Oxygen atoms through a quartz grid: the assumption of zero outlet density

A long showerhead hole of length L and diameter d, whose wall removes a radical with a small probability g per collision, has the transmission q/sinh q in Knudsen diffusion, with q = (L/d)√(3g). This result sets the radical density at the outlet to zero. A chamber that removes atoms at a finite speed needs a finite density to remove what the holes deliver. With that density included, the transmission is multiplied, to first order, by 1 − β(q coth q − 1), where β is the ratio of the conductance of all the holes to the removal speed of the chamber.

1. Premises and conventions

The hole is a round cylinder. The distance z runs from the inlet, on the source side, to the outlet, on the chamber side, and x = z/L. The number density of atoms is n(x), with the values n₀ at the inlet and n₁ at the outlet. Atoms of mass m at temperature T have the mean speed v = √(8kT/(πm)), where k is Boltzmann's constant. The derivation uses five premises.

Premise 1. The state is steady and isothermal. Inside the hole the atoms collide with the wall and not with other particles, and those that survive a collision leave the wall by the cosine law.

Premise 2. The hole is treated in the limit L ≫ d. Knudsen's diffusion law, with the coefficient D = vd/3, applies up to both ends, and the density at each end equals that of the adjoining volume.

Premise 3. The loss probability g is uniform, independent of n and much less than 1. The wall receives nv/4 atoms per unit area and time and removes the fraction g of them.

Premise 4. The source holds the inlet density n₀ fixed.

Premise 5. The outlet density is zero: n₁ = 0.

The transmission η is the flow of atoms out of the hole divided by the flow out of a reference hole. The reference hole has the same size, inlet density and downstream equipment, but g = 0. Premise 5 is the one to be dropped, and premises 1 to 4 are kept throughout.

2. Where the assumption enters

The flow along the hole, in atoms per unit time, is the cross-section times the diffusive flux:

J = −(πd²/4) D dn/dz = −C dn/dx, with C = πd³v/(12L).   (1)

C is the conductance of one hole, a volume per unit time. A slice of length dz has the wall area πd dz and removes g(nv/4)πd dz atoms per unit time. Equating this loss to the decrease of J across the slice gives d²n/dz² = 3gn/d², or

d²n/dx² = q²n, with q = (L/d)√(3g).   (2)

The speed v has cancelled because diffusion and wall loss are both proportional to it. The solution that takes the values n₀ and n₁ at the two ends is

n(x) = [n₀ sinh(q(1 − x)) + n₁ sinh(qx)]/sinh q.   (3)

Inserting it in (1) at x = 1 gives the outlet flow

J_out = C [n₀ q/sinh q − n₁ w], with w = q coth q.   (4)

For q → 0 both q/sinh q and w tend to 1, and the reference hole carries C(n₀ − n₁).

Premise 5 has not been used so far. It enters as the boundary condition that deletes the second term of (4). The flows of the two holes are then Cn₀q/sinh q and Cn₀, and their ratio is

η₀ = q/sinh q.   (5)

At fixed g this contains neither the atomic mass nor the temperature.

The deleted term, Cn₁w, is the flow that the chamber density drives back into the hole. The identity

w = q/sinh q + q tanh(q/2)

splits it into two parts. By (1) and (3), Cn₁q/sinh q comes out at the source end, so the remainder Cn₁q tanh(q/2) recombines on the wall. Since tanh q < q for q > 0, w exceeds 1: at equal chamber density, a recombining hole draws more atoms back from the chamber than the reference hole does.

The ratio of the deleted term to the retained one is (n₁/n₀) cosh q. Premise 5 therefore requires n₁ cosh q ≪ n₀, which for large q is a much stronger condition than n₁ ≪ n₀.

3. Replacing the assumption by a chamber balance

Let the grid have N identical holes that open into a well-mixed chamber at the same temperature T. By premise 2 the chamber density is n₁. The chamber has no other supply of atoms, and it loses them in two ways that are linear in n₁. A pump removes them with the speed S_p. Surfaces of total area A, which include the wafer and exclude the walls of the holes, remove them with a small mean probability g_w per collision. The total removal speed is

S = S_p + S_w, with S_w = g_w vA/4.

In the steady state the supply equals the removal:

N J_out = S n₁.   (6)

Define the dimensionless ratio

β = NC/S.   (7)

Equation (6) then reads J_out = Cn₁/β. Setting this equal to (4) and solving for the outlet density gives

n₁/n₀ = βη₀/(1 + βw),   (8)

and the outlet flow becomes

J_out = Cn₀η₀/(1 + βw).   (9)

Premise 5 is the limit β → 0, in which the chamber removes atoms infinitely fast compared with the conductance of the grid.

The reference grid feeds a chamber with the same S. Putting q = 0 in (8) and (9) gives its density ratio, called r, and its flow per hole:

r = β/(1 + β), J_ref = Cn₀/(1 + β).

Dividing (9) by J_ref gives the transmission with a finite outlet density:

η = η₀ (1 + β)/(1 + βw).   (10)

Equation (10) holds for any β under premises 1 to 4 and the chamber balance (6). Its reciprocal can be arranged as

1/η = (1 − r)(sinh q)/q + r cosh q.   (11)

As β runs from zero to infinity, r runs from 0 to 1, and 1/η moves linearly in r from (sinh q)/q to cosh q. For q > 0 and any finite positive β it follows that

1/cosh q < η < q/sinh q.

The formula with zero outlet density is thus an upper bound on the transmission in this model.

4. The first correction

Let δ = 1 − η/η₀ be the relative reduction of the transmission. From (10),

δ = β(w − 1)/(1 + βw).   (12)

Expanding in β at fixed q gives the first correction:

η = (q/sinh q) [1 − δ₁ + O(β²)], with δ₁ = β(q coth q − 1).   (13)

Comparison with (12) shows that δ₁ = (1 + βw)δ. The first-order term overstates the reduction by the factor 1 + βw, so the condition for using (13) in place of (10) is βw ≪ 1.

For small q, w − 1 tends to q²/3, and δ₁ becomes βg(L/d)². The correction vanishes with g, because the hole and its reference then coincide. For large q, w approaches q, and δ₁ approaches β(q − 1).

The delivered flow has its own correction. By (9), its relative reduction from the value Cn₀η₀ is

δ_J = βw/(1 + βw) = δ w/(w − 1).   (14)

This exceeds δ, because the reference flow also falls when the chamber fills, and that fall cancels part of the change in the ratio η. As g → 0, δ tends to zero while δ_J tends to r.

5. Size of the correction for O atoms in a quartz grid

Take O atoms of mass 16 amu at 300 K and a quartz grid with N = 4000 holes of diameter 1 mm and length 20 mm. For the hole walls, assume g = 0.001. For the chamber, assume a pump speed of 0.1 m³/s and a surface area of 0.5 m² with an assumed loss probability g_w = 0.001. All the results below belong to this model and are not measured properties of quartz.

The mean speed is 630 m/s. One hole has the conductance C = 8.25 cm³/s, and the whole grid has NC = 0.0330 m³/s. The chamber surfaces contribute S_w = 0.0788 m³/s, which makes S = 0.179 m³/s. The dimensionless quantities are

q = 1.10, w = 1.37, β = 0.185.

With zero outlet density, (5) gives η₀ = 0.825. The first correction (13) is δ₁ = 6.85 %, which lowers the transmission to 0.768. The full expression (10) gives η = 0.780, a reduction of δ = 5.47 %. The two reductions differ by the factor 1 + βw = 1.25.

By (8) the outlet density is 12.1 % of the inlet density. By (14) the delivered flow lies 20.2 % below the value calculated with premise 5, which is 3.69 times the relative reduction of the transmission.

The table repeats the calculation for a lower and a higher assumed g, with the geometry and the chamber, and hence β, unchanged.

g | q | η₀ | η | δ₁ (%) | δ (%) | δ_J (%)
0.0001 | 0.346 | 0.980 | 0.974 | 0.732 | 0.614 | 16.1
0.001 | 1.10 | 0.825 | 0.780 | 6.85 | 5.47 | 20.2
0.01 | 3.46 | 0.217 | 0.157 | 45.6 | 27.8 | 39.0

All three reductions grow from row to row. In the first row the transmission is within one percent of η₀, although the delivered flow is more than a tenth below its value under premise 5. In the last row βw = 0.641, and the first-order term overstates the reduction by more than half, so (10) is the form to use there.

Replacing premise 5 by the chamber balance (6) turns the transmission (5) into (10), and the plot follows both against g for the model grid, with L/d = 20 and β = 0.185 held fixed. The full result stays between the zero-density value q/sinh q and the bound 1/cosh q, and all the curves approach 1 as g → 0. The first-order form (13) is close to (10) up to about g = 0.001, but falls visibly below it at larger g, where βw is no longer small.

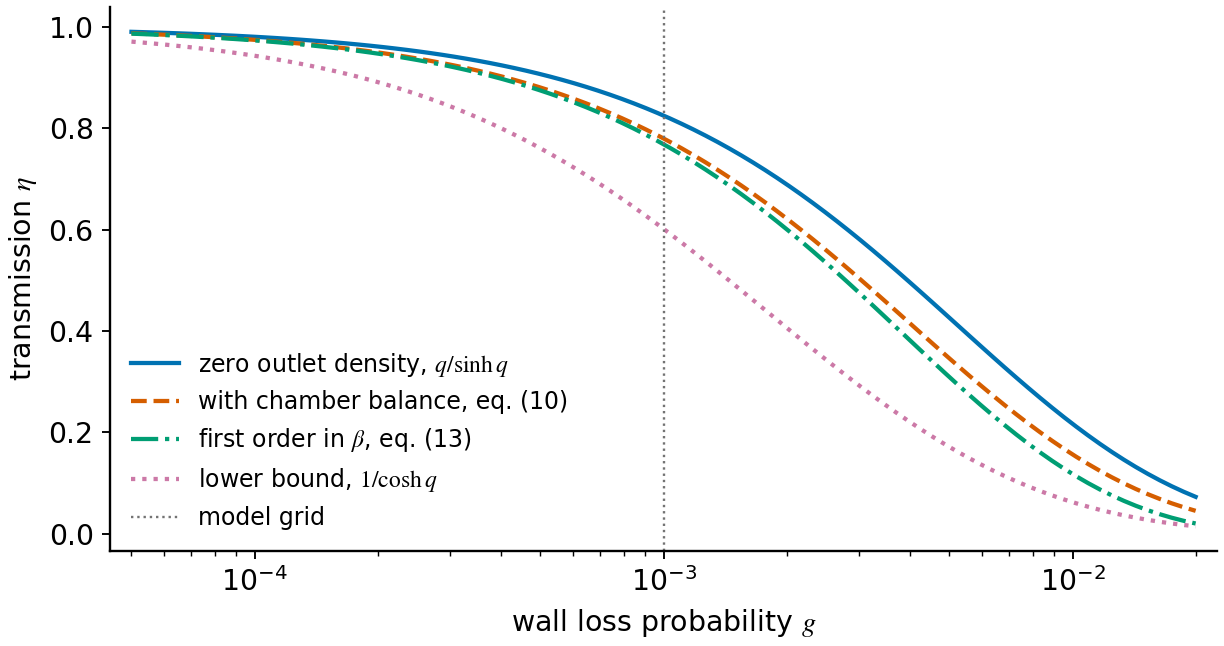

6. Consequences for the grid and the chamber

Removal speed needed for a given tolerance. Requiring δ ≤ ε in (12) gives

β ≤ ε/(w − 1 − εw),

provided w − 1 > εw; otherwise every β meets the requirement. For the model grid with g = 0.001 and a tolerance ε = 0.01, this means β ≤ 0.0280, or S ≥ 1.18 m³/s. The same tolerance on the delivered flow requires β ≤ ε/[(1 − ε)w] by (14), or S ≥ 4.48 m³/s.

Thickness of the grid. Lengthening the holes lowers β as 1/L but raises q in proportion to L. Their product

βq = πNd²v√(3g)/(12S)

does not depend on L. For L → ∞, β tends to zero and βw tends to βq, so δ tends to βq/(1 + βq). A thicker grid therefore does not remove the correction. In the model, doubling L raises δ from 5.47 % to 9.53 %, and the limit is 16.8 %.

Number of holes. Under premise 5 the total flow is proportional to N. By (7) and (9), doubling N also doubles β and multiplies the total flow by 2(1 + βw)/(1 + 2βw). In the model this factor is 1.66.

Loss probability inferred from a transmission. Suppose that a value of η is converted to an apparent probability g_app by solving (5), although the outlet density is finite. For small q, (11) gives

1/η = 1 + (1 + 2r)q²/6 + O(q⁴),

whereas (5) gives 1/η₀ = 1 + q²/6 + O(q⁴). Since q² is proportional to g, the small-q limit is

g_app/g = 1 + 2r.   (15)

For the model, r = 0.156 and (15) gives 1.31. Solving (5) numerically for η = 0.780 gives g_app/g = 1.31. Leaving out a 5.47 % reduction of the transmission thus overstates g by 31 %.

Mass and temperature. At fixed g the parameter q is still independent of m and T, but β need not be. Both C and S_w are proportional to v. With g_w and S_p also held fixed, (7) gives ∂ln β/∂ln v = f, where f = S_p/S is the pump's share of the removal. Differentiating (10) and using v ∝ √(T/m) gives

∂ln η/∂ln T = −∂ln η/∂ln m = −(f/2) β(w − 1)/[(1 + β)(1 + βw)].   (16)

In the model f = 0.559, and the temperature derivative (16) is −0.0129. Raising T from 300 K to 400 K lowers η from 0.7797 to 0.7769. If the chamber surfaces do all the removal, f is zero and v cancels from β. The transmission then lies below q/sinh q but is again independent of atomic mass and temperature.